Hydrogen trapping front beneath an etching surface

When hydrogen enters a doped semiconductor during etching, two motions compete. Diffusion carries hydrogen inward and fills traps, while etching removes the filled layer from above. The derivation below gives the depth of the filled layer at every time from the start of exposure.

1. Premises and conventions

The solid is planar and deep, and all quantities vary along the depth alone. At time t = 0 it contains no hydrogen. From then on the following holds.

(a) The surface recedes into the solid at a constant speed v.
(b) Mobile hydrogen just beneath the surface has the constant concentration C₀. It moves by diffusion with a constant diffusivity D, without drift in an electric field.
(c) The solid contains traps of uniform density N. Each trap binds one hydrogen atom and never releases it. Trapped hydrogen is at rest in the solid.
(d) Capture is so fast that mobile hydrogen does not pass an empty trap. A sharp front therefore separates a layer with full traps from a region with empty traps and no mobile hydrogen.
(e) C₀ is much smaller than N. The ratio is written ε = C₀/N.

The depth z is measured from the instantaneous surface, positive into the solid. The front lies at z = x(t), with x(0) = 0. A point fixed in the solid has the coordinate Z = z + vt, measured from the original surface.

2. Equations for the mobile hydrogen and the front

Behind the front all traps are full, so mobile hydrogen diffuses there without loss. At fixed Z its concentration c obeys ∂c/∂t = D ∂²c/∂Z². Since z = Z − vt, the time derivative at fixed Z equals ∂c/∂t − v ∂c/∂z in the surface coordinate. Hence

∂c/∂t − v ∂c/∂z = D ∂²c/∂z²,  0 < z < x,   (1)

with c = C₀ at z = 0 and c = 0 at z = x.

In the solid, the front is at Z = x + vt and advances at the speed dx/dt + v. During dt it fills N(dx/dt + v)dt traps per unit area. These atoms are supplied by the diffusion flux arriving from behind, so

N(dx/dt + v) = −D ∂c/∂z at z = x.   (2)

The speed v appears on the left because the front must advance through the solid at speed v merely to keep its distance from the surface.

3. Scaling reveals the small parameter

Define the length

L = D C₀/(N v)   (3)

and the pure numbers ζ = z/L, ξ = x/L, τ = vt/L and u = c/C₀. From (3), vL/D = C₀/N = ε. Multiplying (1) by L²/(D C₀) gives

∂²u/∂ζ² = ε(∂u/∂τ − ∂u/∂ζ),   (4)

with u = 1 at ζ = 0 and u = 0 at ζ = ξ. Dividing (2) by Nv and using D C₀/L = Nv gives

dξ/dτ + 1 = −∂u/∂ζ at ζ = ξ.   (5)

The recession speed has disappeared from the equations except through the scales. The product vx/D equals εξ, so for x below L it is smaller than ε. Premise (e) thus already makes recession slow compared with diffusion across the layer.

4. The concentration profile

To leading order in ε, the right side of (4) is zero. The profile is then a straight line, and the two boundary values fix it:

u = 1 − ζ/ξ.   (6)

Its slope is −1/ξ, so (5) becomes

dξ/dτ = 1/ξ − 1, or ξ dξ/dτ = 1 − ξ.   (7)

The terms left out can be checked with this solution. Let y = ζ/ξ, which runs from 0 at the surface to 1 at the front. Multiplying (4) by ξ² turns its left side into ∂²u/∂y². Inserting (6) on the right gives

ξ²(∂u/∂τ − ∂u/∂ζ) = yξ dξ/dτ + ξ = y(1 − ξ) + ξ.

For ξ between 0 and 1 this expression lies between 0 and 1. The curvature of the profile is therefore at most of order ε, at early times as well as late ones.

The first correction follows by writing u = 1 − y + εu₁, where u₁ vanishes at y = 0 and y = 1. Integrating ∂²u₁/∂y² = y(1 − ξ) + ξ twice gives

u₁ = (1 − ξ)(y³ − y)/6 + ξ(y² − y)/2.

At y = 1 its slope is (1 − ξ)/3 + ξ/2 = (2 + ξ)/6. To first order, the flux at the front is thus the leading flux multiplied by 1 − ε(2 + ξ)/6. The reduction grows from ε/3 for a thin layer to ε/2 at ξ = 1.

5. Integration

Separating the variables in (7) and starting from ξ = 0 at τ = 0 gives

τ = ∫₀^ξ s/(1 − s) ds.

Since s/(1 − s) = −1 + 1/(1 − s), the integral is −ξ − ln(1 − ξ). Multiplication by L restores the physical quantities:

vt = −x − L ln(1 − x/L), L = D C₀/(N v).   (8)

This is the law of the trapping front. Its right side rises from zero at x = 0 and grows without bound as x approaches L, so each time t corresponds to one depth x below L.

The law can also be solved for the depth. Rearranging gives (1 − ξ)exp(ξ) = exp(−τ). With w = ξ − 1 this reads w exp(w) = −exp(−1 − τ). The Lambert function W₀ is the solution w between −1 and 0 of such an equation, and therefore

x = L[1 + W₀(−exp(−1 − vt/L))].   (9)

6. Early growth

For small ξ, the logarithm expands to give τ = ξ²/2 + ξ³/3 + … . The first term alone yields ξ = √(2τ), or

x ≈ √(2D C₀ t/N).   (10)

The speed v cancels from this leading term. To find the next one, set ξ = σ + aσ² with σ = √(2τ). The terms in σ³ must cancel, so a + 1/3 = 0 and a = −1/3. Hence

x ≈ √(2D C₀ t/N) − (2/3)vt.

The surface has moved by vt, yet the layer is thinner by (2/3)vt. Measured from the original surface, the front is therefore deeper by vt/3 than it would be without etching. The thinner layer carries a larger flux, which recovers one third of the removed thickness.

7. Saturation

By (7), growth stops as ξ approaches 1. From (8), 1 − ξ = exp(−τ − ξ), which approaches exp(−1 − τ) at late times. The remaining distance to L thus decays exponentially with the time constant L/v.

The final depth can be tested without the straight-line profile. In the steady state, (1) becomes D d²c/dz² + v dc/dz = 0. The solution with the required boundary values is

c = C₀[exp(−vz/D) − exp(−vx/D)]/[1 − exp(−vx/D)].

Its diffusion flux at the front is vC₀/[exp(vx/D) − 1]. By (2) this equals Nv, so

x_s = (D/v) ln(1 + C₀/N).   (11)

For small C₀/N the logarithm becomes C₀/N, and x_s becomes L. The next term of the logarithm gives x_s ≈ L(1 − ε/2), in agreement with the flux correction found in section 4.

The trapped hydrogen per unit area is Nx. To leading order it saturates at NL = D C₀/v. A higher trap density makes the final layer thinner in proportion and leaves this amount unchanged, provided that D, C₀ and v stay the same.

8. Illustration: silicon-doped gallium arsenide in a hydrogen plasma

Consider a model layer of gallium arsenide with a silicon density of 10¹⁸ cm⁻³. Each silicon atom is assumed to act as one irreversible trap, so N equals the silicon density. The assumed diffusivity is D = 10⁻¹¹ cm²/s, and the assumed mobile concentration beneath the surface is C₀ = 2 × 10¹⁶ cm⁻³. The plasma removes material at v = 0.1 nm/s for t = 600 s. The results belong to this model.

First, ε = C₀/N = 0.020. The first-order flux reduction lies between 0.67 % and 1.0 %, so the leading-order law is used.

Equation (3) gives the saturation depth L = 200 nm. The removed thickness is vt = 60 nm, hence τ = vt/L = 0.300. Equation (9) then gives

x = 118 nm.

Substituting this depth into the right side of (8) returns 60 nm, the removed thickness. Measured from the original surface, the front lies at x + vt = 178 nm. The early law (10) would give a layer of 155 nm, which exceeds the result because it omits the recession.

The filled layer starts out along the early law, then falls increasingly below it and bends toward the saturation depth L. Plotted are the depths from (9) and (10) against the exposure time, with N = 10¹⁸ cm⁻³, D = 10⁻¹¹ cm²/s, C₀ = 2 × 10¹⁶ cm⁻³ and v = 0.1 nm/s held fixed.

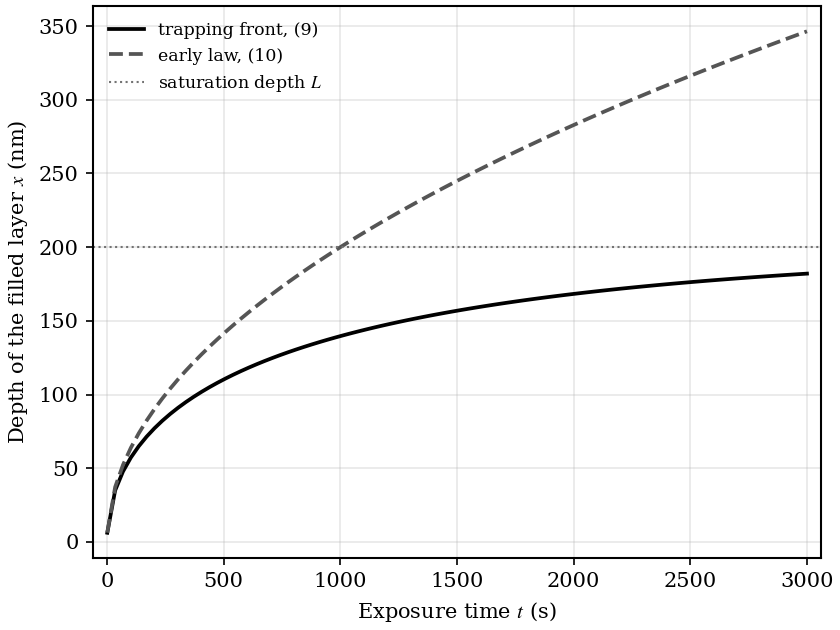

The trapped hydrogen amounts to Nx = 1.18 × 10¹³ cm⁻². If the plasma continued under the same conditions, the layer would reach 9/10 of L after 2810 s. The steady-state formula (11) gives a final depth of 198 nm, compared with L = 200 nm from the leading-order law.